# Where a trimmed tail loses its density

A semicore local orbital $\phi$ is the semicore radial function $u_2$ plus a little valence-energy admixture, chosen so that value and slope vanish at the surface of the atomic sphere. Since the condition is imposed at the surface, many expect the electron density to change most there. Two places on the plot, for a $p$ channel in a model screened-Coulomb well, test this.

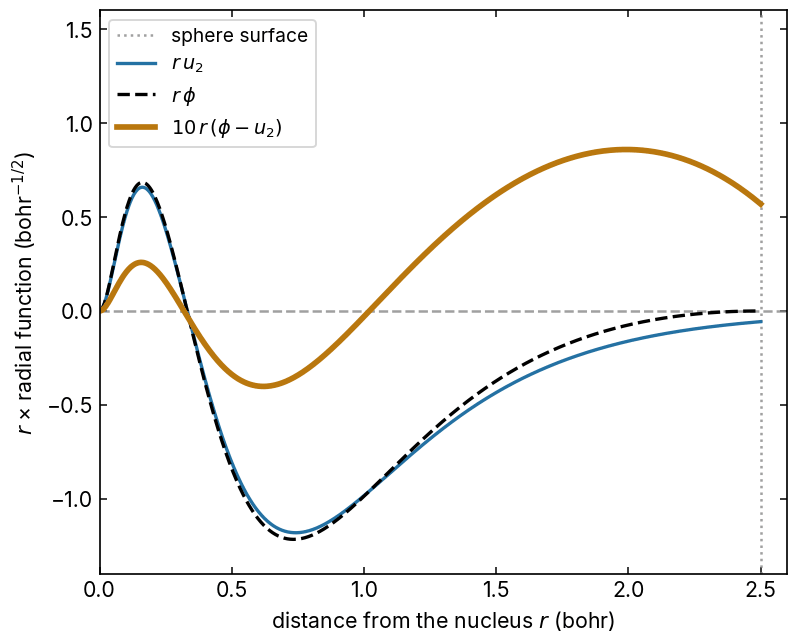

## Two readings

The radial density is the square of a plotted curve. With $d=r(\phi-u_2)$, one tenth of the orange height, the density lost outside the node is $d\,(2|ru_2|-d)$.

**At 1.5 bohr:** blue reads $-0.43\pm0.02$ and orange $0.62\pm0.02$, so the loss is

$$0.062\,(0.86-0.062)=0.049\pm0.003\ \text{bohr}^{-1}.$$

**At the dotted line:** $\phi$ is zero, so all of $u_2$'s density goes. Take the orange height there, divide by ten and square: about $0.003\ \text{bohr}^{-1}$.

The loss a full bohr inside the sphere is therefore about $15\pm2$ times that at the surface. A small correction counts most where it multiplies a large amplitude. Both functions are normalized, so the lost density reappears closer in, mostly in the deep trough, where dashed runs below blue.